**Problem.** A germanium lid of thickness $h$ lies above a hydrogen-implanted plane parallel to (111). Gas opens a circular blister of radius $a$ in that plane. Find the lid thickness that separates rupture of the lid from lateral spreading of the crack, and the germanium stiffener needed on a layer of thickness 300 nm.

**Answer.** With $E$ and $\nu$ the in-plane Young's modulus and Poisson ratio, $G_c$ the fracture energy of the implanted plane per unit area and $\sigma_f$ the lid strength, the crack spreads before the lid breaks if and only if

$$h>h_c=\frac{6EG_c}{(1-\nu^2)\,\sigma_f^2}.$$

## Model and conventions

The lid is a thin, linearly elastic plate, clamped at $r=a$ to a rigid substrate. It has no in-plane force and no residual stress, and its deflection is small against $h$. The deflection $w(r)$ is positive away from the substrate, and $p$ is the gas pressure in excess of the outside pressure. Primes denote $d/dr$. Define

$$\bar E=\frac{E}{1-\nu^2},\qquad D=\frac{\bar E h^3}{12}.$$

The radial and hoop moments per unit length are

$$m_r=D\left(w''+\nu\frac{w'}{r}\right),\qquad m_t=D\left(\nu w''+\frac{w'}{r}\right).$$

With this sign, a positive moment puts the cavity-side face in tension. The surface bending stress has magnitude $6|m|/h^2$. The lid ruptures when its largest tensile bending stress reaches $\sigma_f$. The crack spreads when the energy release rate $G$, the potential energy released per unit of new crack area, reaches $G_c$. Both $\sigma_f$ and $G_c$ are constants of the model.

## Derivation 1: deflection and global energy

**Deflection.** For uniform $p$, equilibrium requires $D\nabla^4w=p$. The axisymmetric solution that is regular at the centre is $w=pr^4/(64D)+Ar^2+B$. The clamping conditions $w(a)=w'(a)=0$ fix $A$ and $B$:

$$w=\frac{p\,(a^2-r^2)^2}{64D}.$$

**Largest stress.** Differentiation gives

$$m_r=\frac{p}{16}\left[(3+\nu)r^2-(1+\nu)a^2\right],\qquad m_t=\frac{p}{16}\left[(1+3\nu)r^2-(1+\nu)a^2\right].$$

Both are linear in $r^2$, so their extreme values lie at the centre and the edge. At the centre both have magnitude $(1+\nu)pa^2/16$. At the edge $m_r=pa^2/8$ and $m_t=\nu pa^2/8$. For $0\le\nu<1$ the largest magnitude is therefore the radial moment at the edge, and the largest tensile stress is

$$\sigma=\frac{6}{h^2}\,\frac{pa^2}{8}=\frac{3pa^2}{4h^2}.$$

**Energy release rate.** The blister volume is

$$V=\int_0^a 2\pi r\,w\,dr=\frac{\pi p a^6}{192D}.$$

A linear plate stores the energy $pV/2$, and the load at constant pressure contributes $-pV$. The potential energy is thus $\Pi=-pV/2$. With crack area $\pi a^2$,

$$G=-\frac{1}{2\pi a}\frac{d\Pi}{da}=\frac{1}{2\pi a}\,\frac{6\pi p^2a^5}{384D}=\frac{p^2a^4}{128D}.$$

**Elimination of the load.** From the last result, $p^2a^4=128DG$. Hence

$$\sigma^2=\frac{9p^2a^4}{16h^4}=\frac{72DG}{h^4}=\frac{6\bar EG}{h}.$$

At $G=G_c$ the edge stress is

$$\sigma=\sqrt{\frac{6EG_c}{(1-\nu^2)h}},$$

in which neither $a$ nor $p$ appears.

**Which event comes first.** At fixed $a$ both $\sigma$ and $G$ rise with $p$. Spreading and rupture occur at the respective pressures

$$p_G=\frac{8\sqrt{2DG_c}}{a^2},\qquad p_f=\frac{4h^2\sigma_f}{3a^2}.$$

The condition $p_G<p_f$, squared, reads $\bar Eh^3G_c/6<h^4\sigma_f^2/36$. This is $h>6\bar EG_c/\sigma_f^2=h_c$.

## Derivation 2: moving clamped edge

This route leaves the deflection unsolved. Let the pressure $p(r)$ be any axisymmetric field that stays fixed in space while the edge advances.

**Potential energy.**

$$\Pi(a)=2\pi\int_0^a\left\{\frac D2\left[w''^2+2\nu\frac{w''w'}{r}+\frac{w'^2}{r^2}\right]-pw\right\}r\,dr.$$

Let $\dot w=\partial w/\partial a$ at fixed $r$. Because the limit of integration moves and $w$ changes with it,

$$\frac{d\Pi}{da}=2\pi a\,\frac D2w''(a)^2+2\pi\int_0^a\left(r\,m_r\dot w''+m_t\dot w'-p\,r\,\dot w\right)dr.$$

The first term uses $w(a)=w'(a)=0$.

**Integration by parts.** Two integrations turn the integral into

$$\left[r\,m_r\dot w'+\big(m_t-(r\,m_r)'\big)\dot w\right]_0^a+\int_0^a\left[(r\,m_r)''-m_t'-p\,r\right]\dot w\,dr.$$

The remaining integral vanishes by plate equilibrium, $(r\,m_r)''-m_t'=p\,r$. The terms at $r=0$ vanish by regularity.

**Edge terms.** The clamping conditions hold for every $a$. Differentiating $w(a;a)=0$ and $w'(a;a)=0$ with respect to $a$ gives

$$\dot w(a)=-w'(a)=0,\qquad \dot w'(a)=-w''(a).$$

With $m_r(a)=Dw''(a)$, the edge term is $-aD\,w''(a)^2$. Therefore

$$\frac{d\Pi}{da}=\pi aD\,w''(a)^2-2\pi aD\,w''(a)^2=-\pi aD\,w''(a)^2,$$

$$G=-\frac{1}{2\pi a}\frac{d\Pi}{da}=\frac D2\,w''(a)^2.$$

**Stress.** Write $\kappa=w''(a)$ for the edge curvature, taken positive. The tensile stress on the cavity-side face is $\sigma=6D\kappa/h^2=\bar Eh\kappa/2$. Since $G=\bar Eh^3\kappa^2/24$,

$$\sigma^2=\frac{\bar E^2h^2\kappa^2}{4}=\frac{6\bar EG}{h}.$$

**Which event comes first.** Scale the load up from zero, so that $\kappa$ grows in proportion. Spreading starts at $\kappa_G=\sqrt{2G_c/D}$, and edge rupture at $\kappa_f=2\sigma_f/(\bar Eh)$. The condition $\kappa_G<\kappa_f$, squared, reads

$$\frac{24G_c}{\bar Eh^3}<\frac{4\sigma_f^2}{\bar E^2h^2},$$

which again gives $h>h_c$.

## Numbers for a (111) germanium lid

**Elastic constants.** The compiled values are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015). The cubic compliances are

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

Let $S=s_{11}-s_{12}-s_{44}/2$. A unit uniaxial stress along the unit vector $\mathbf n$ produces the strain

$$\varepsilon_{ij}=s_{12}\delta_{ij}+\tfrac12s_{44}n_in_j+S\,n_i^2\delta_{ij}\quad\text{(no sum)}.$$

For any perpendicular unit vectors $\mathbf n,\mathbf m$ in the (111) plane, $\sum n_i^4=1/2$, $\sum n_i^2m_i^2=1/6$ and $\sum n_i^3m_i=0$. The in-plane response is therefore isotropic, with

$$\frac1E=\frac{s_{11}+s_{12}}2+\frac{s_{44}}4,\qquad \nu=-E\left(s_{12}+\frac S6\right).$$

This gives $E=$ 138 GPa, $\nu=$ 0.250 and $\bar E=$ 147 GPa.

**Critical thickness.** Take an assumed fracture energy $G_c=$ 1 J/m² and an assumed strength $\sigma_f=$ 1 GPa. Then $h_c=$ 880 nm. This is a result of the model with these two parameters.

The edge stress at $G=G_c$ is plotted against the lid thickness $h$, with $\bar E=$ 147 GPa and $G_c=$ 1 J/m² held fixed. It falls as the lid gets thicker and meets the strength $\sigma_f=$ 1 GPa at $h_c$. To the left of the crossing the lid ruptures before the crack can spread; to the right the crack spreads first.

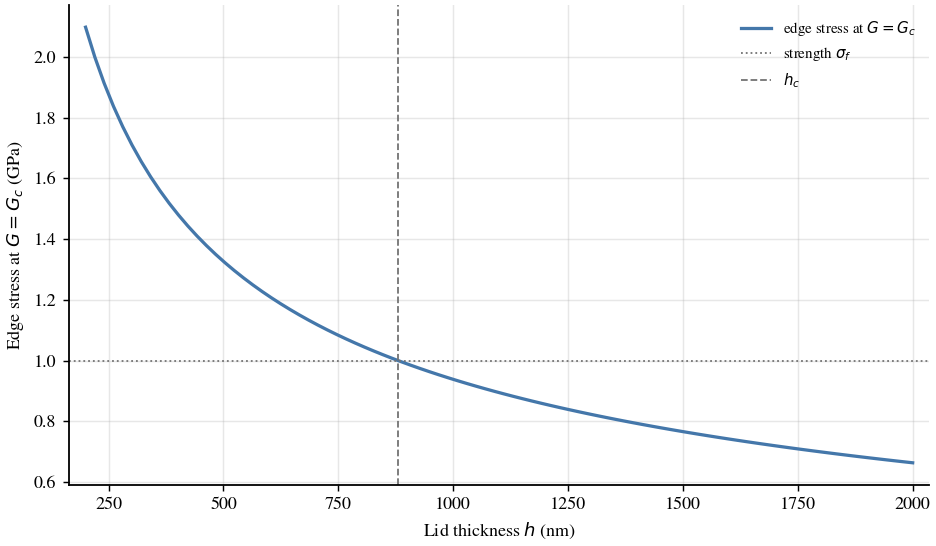

**Stiffener.** Let the stiffener be germanium of the same orientation and strength, perfectly bonded and free of stress before the blister opens. Layer and stiffener then bend as one plate, so $h$ is their total thickness. A layer of 300 nm needs a stiffener thicker than 580 nm.

**Check with two lids.** Both blisters have $a=10h$.

| Total thickness (nm) | $p_G$ (MPa) | $p_f$ (MPa) | Edge stress at $G=G_c$ (GPa) | First event |
|---|---|---|---|---|
| 1500 | 10.2 | 13.3 | 0.766 | spreading |
| 500 | 17.7 | 13.3 | 1.33 | rupture |

At the first event the central deflection $pa^4/(64D)$ is 0.131 of the thickness for the first lid and 0.170 for the second.

## What each route assumes

**Both routes** use the clamped thin plate, linear elasticity, zero in-plane force, and constant $G_c$ and $\sigma_f$. The small-deflection premise limits the radius. At $G=G_c$ under uniform pressure the central deflection is

$$w(0)=\frac{a^2}{8}\sqrt{\frac{2G_c}{D}},$$

which grows as $a^2$. The independence of radius thus holds for blisters with $w(0)\ll h$.

**Derivation 1** also assumes uniform pressure, held constant during the virtual advance of the crack. In return it gives the two pressures and proves that the edge carries the largest bending stress.

**Derivation 2** needs equilibrium and the clamping conditions, but not uniform pressure. It gives the relation between edge stress and $G$ for every axisymmetric pressure field fixed in space. It does not show that the edge is the most stressed place. For uniform pressure, the moments in Derivation 1 supply that step; for another pressure field, the moments must be compared anew before $h_c$ can serve as the rupture limit of the whole lid.